# How the Hall carrier distribution responds to a design change

**Question.** A model silicon p-i-n diode has a lightly doped middle region of width $2d$ = 200 µm and a high-injection lifetime $\tau$ = 5 µs. It carries a forward current density $J$ = 100 A/cm² at 300 K. The electron and hole mobilities are assumed to be $\mu_n$ = 1200 and $\mu_p$ = 400 cm²/(V s). How do the stored carriers and their profile respond if one of the following is changed and the rest is held?

1. The current density is doubled.
2. The lifetime is doubled.
3. The width is doubled.
4. The two mobilities are made equal, with the ambipolar diffusion coefficient held.

## Premises and conventions

The p⁺ emitter ends at $x=-d$ and the n⁺ emitter begins at $x=+d$. Current is positive along $+x$, and $q>0$ is the elementary charge. The model rests on these premises:

- The state is steady and one-dimensional.
- High injection with quasi-neutrality gives $n=p$ throughout the middle region.
- Recombination there proceeds at the rate $p/\tau$, and $\tau$, $\mu_n$ and $\mu_p$ do not depend on $p$.
- The Einstein relation holds: $D_{n,p}=\mu_{n,p}V_T$ with $V_T=k_BT/q$.
- The emitters are ideal, so no electron current enters the p⁺ side and no hole current enters the n⁺ side: $J_n(-d)=0$ and $J_p(d)=0$.

## The profile

With field $E$, the two currents are

$$J_n=q\mu_n pE+qD_n p',\qquad J_p=q\mu_p pE-qD_p p'.$$

Multiplying the first by $\mu_p$, the second by $\mu_n$, and subtracting removes the field:

$$\mu_pJ_n-\mu_nJ_p=2q\mu_n\mu_pV_T\,p'.\qquad (1)$$

Continuity gives $J_n'=qp/\tau$ and $J_p'=-qp/\tau$. Differentiating (1) therefore yields

$$D_a p''=\frac{p}{\tau},\qquad D_a=\frac{2D_nD_p}{D_n+D_p},\qquad L_a=\sqrt{D_a\tau}.$$

The total current is $J=J_n+J_p$. At each edge one carrier carries all of it, so (1) also supplies the edge slopes:

$$p'(-d)=-\frac{J}{2qD_p},\qquad p'(d)=+\frac{J}{2qD_n}.\qquad (2)$$

Insert $p=A\cosh(x/L_a)+C\sinh(x/L_a)$ into (2). The difference of the two conditions fixes $A$, and their sum fixes $C$. With $u=d/L_a$ and $p_0=J\tau/(2qL_a)$,

$$p(x)=p_0\left[\frac{\cosh(x/L_a)}{\sinh u}-B\,\frac{\sinh(x/L_a)}{\cosh u}\right],\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.\qquad (3)$$

Four consequences are needed below.

- **Content.** The electron current grows from 0 to $J$ across the region, so $\int_{-d}^{d}p\,dx=J\tau/q$. The mean density is $\bar p=J\tau/(2qd)$.
- **Edges.** $p(\mp d)=p_0(\coth u\pm B\tanh u)$, with the upper signs for the p⁺ edge.
- **Position of the minimum.** Setting $p'=0$ gives $\tanh(x_m/L_a)=B\tanh u$. For $\mu_n>\mu_p$ the minimum lies nearer the n⁺ emitter.
- **Depth of the minimum.** $p_{\min}=(p_0/\sinh u)\sqrt{1-B^2\tanh^2u}$.

For the reference diode, $D_a$ = 15.5 cm²/s, $L_a$ = 88.1 µm, $u$ = 1.14 and $B$ = 0.500.

## Change 1: twice the current

**Reasoning.** The differential equation is linear in $p$, and both slopes in (2) are proportional to $J$. Every density must double, and the shape must stay.

**Calculation.** In (3), $J$ enters through the prefactor $p_0$ alone. The minimum density goes from 1.16 × 10¹⁷ to 2.32 × 10¹⁷ cm⁻³, and its position remains $x_m$ = 38.0 µm.

## Change 2: twice the lifetime

**Reasoning.** The content $J\tau/q$ doubles, so the mean rises by $\bar p$. The edge slopes (2) do not contain $\tau$. The added density therefore has zero slope at both edges, which suggests a nearly uniform lift. A uniform lift of $\bar p$ would multiply a local density $p$ by $1+\bar p/p$. That factor exceeds 2 where $p$ was below the mean and is less than 2 where it was above. The estimates are

- 1.54 at the p⁺ edge,
- 2.35 at the minimum,
- 2.07 at the n⁺ edge.

**Calculation.** The length $L_a$ grows by $\sqrt2$, to 125 µm. Equation (3) then gives the factors

- 1.59 at the p⁺ edge,
- 2.28 for the minimum,
- 2.01 at the n⁺ edge.

The signs of the departures from 2 are as predicted. The lift is 1.70 × 10¹⁷ cm⁻³ at the p⁺ edge and 1.47 × 10¹⁷ cm⁻³ at the n⁺ edge, around a mean lift of 1.56 × 10¹⁷ cm⁻³.

## Change 3: twice the width

**Reasoning.** The content $J\tau/q$ does not contain $d$. The same carriers fill twice the length, so the mean halves. The middle must lose more than that. At $x=0$ the density is $p_0/\sinh u$, and since $\sinh 2u=2\sinh u\cosh u$, it is multiplied by

$$\frac{1}{2\cosh u}<\frac12 .$$

The minimum falls by a still smaller factor, because the root in $p_{\min}$ also shrinks as $\tanh u$ grows.

Both edges must fall too. The derivative of $\coth u\pm B\tanh u$ is $-1/\sinh^2u\pm B/\cosh^2u$. It is negative for either sign, since $|B|<1$ and $\cosh u>\sinh u$. For $B>0$ the two terms oppose each other at the p⁺ edge and add at the n⁺ edge, so the n⁺ edge loses more.

**Calculation.** The midplane factor is 0.291, and the minimum is multiplied by 0.278. The p⁺ edge is multiplied by 0.923 and the n⁺ edge by 0.646.

## Change 4: equal mobilities

**Reasoning.** Holding $D_a$ requires both mobilities to equal $2\mu_n\mu_p/(\mu_n+\mu_p)$, here 600 cm²/(V s). Then $L_a$, $p_0$ and the content stay, while $B$ becomes zero. The odd term in (3) disappears and the profile becomes symmetric. The p⁺ edge falls and the n⁺ edge rises by the same amount, $p_0B\tanh u$. The midplane density does not move, and the minimum shifts to it.

**Calculation.** The shift at each edge is 7.20 × 10¹⁶ cm⁻³. Both edges end at 2.18 × 10¹⁷ cm⁻³. The minimum moves from 38.0 µm to the centre and is multiplied by $1/\sqrt{1-B^2\tanh^2u}$ = 1.09.

## Results side by side

Densities are in cm⁻³, and $x_m$ is measured from the centre of the region.

| Case | mean | p⁺ edge | minimum | n⁺ edge | $x_m$ (µm) |
|---|---|---|---|---|---|
| Reference | 1.56 × 10¹⁷ | 2.90 × 10¹⁷ | 1.16 × 10¹⁷ | 1.46 × 10¹⁷ | 38.0 |
| $J$ doubled | 3.12 × 10¹⁷ | 5.80 × 10¹⁷ | 2.32 × 10¹⁷ | 2.92 × 10¹⁷ | 38.0 |
| $\tau$ doubled | 3.12 × 10¹⁷ | 4.60 × 10¹⁷ | 2.65 × 10¹⁷ | 2.93 × 10¹⁷ | 43.1 |
| $2d$ doubled | 7.80 × 10¹⁶ | 2.68 × 10¹⁷ | 3.22 × 10¹⁶ | 9.43 × 10¹⁶ | 47.1 |
| Equal mobilities | 1.56 × 10¹⁷ | 2.18 × 10¹⁷ | 1.27 × 10¹⁷ | 2.18 × 10¹⁷ | 0 |

Doubling $J$ and doubling $\tau$ give the same mean density but different profiles. For this model diode, the longer lifetime gives the higher minimum and the lower p⁺ edge, because it adds carriers without steepening the edge slopes.

The plot below shows the profile (3) for all five cases, with $x$ divided by each region's own half-width $d$, so that the p⁺ edge is at the left and the n⁺ edge at the right. Apart from the named change, the diode keeps $2d$ = 200 µm, $\tau$ = 5 µs, $J$ = 100 A/cm², $\mu_n$ = 1200 cm²/(V s), $\mu_p$ = 400 cm²/(V s) and a temperature of 300 K. Doubling $\tau$ gives a flatter profile than doubling $J$, doubling the width gives the deepest minimum, and equal mobilities make the profile symmetric.

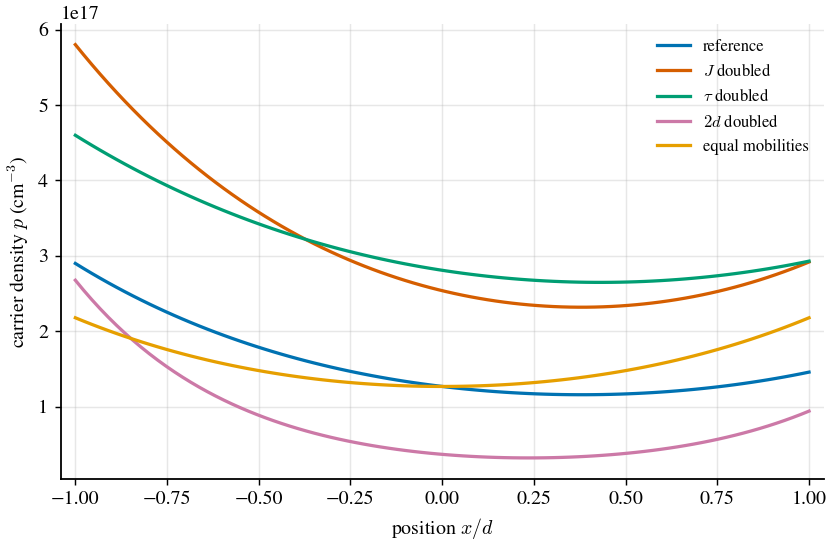

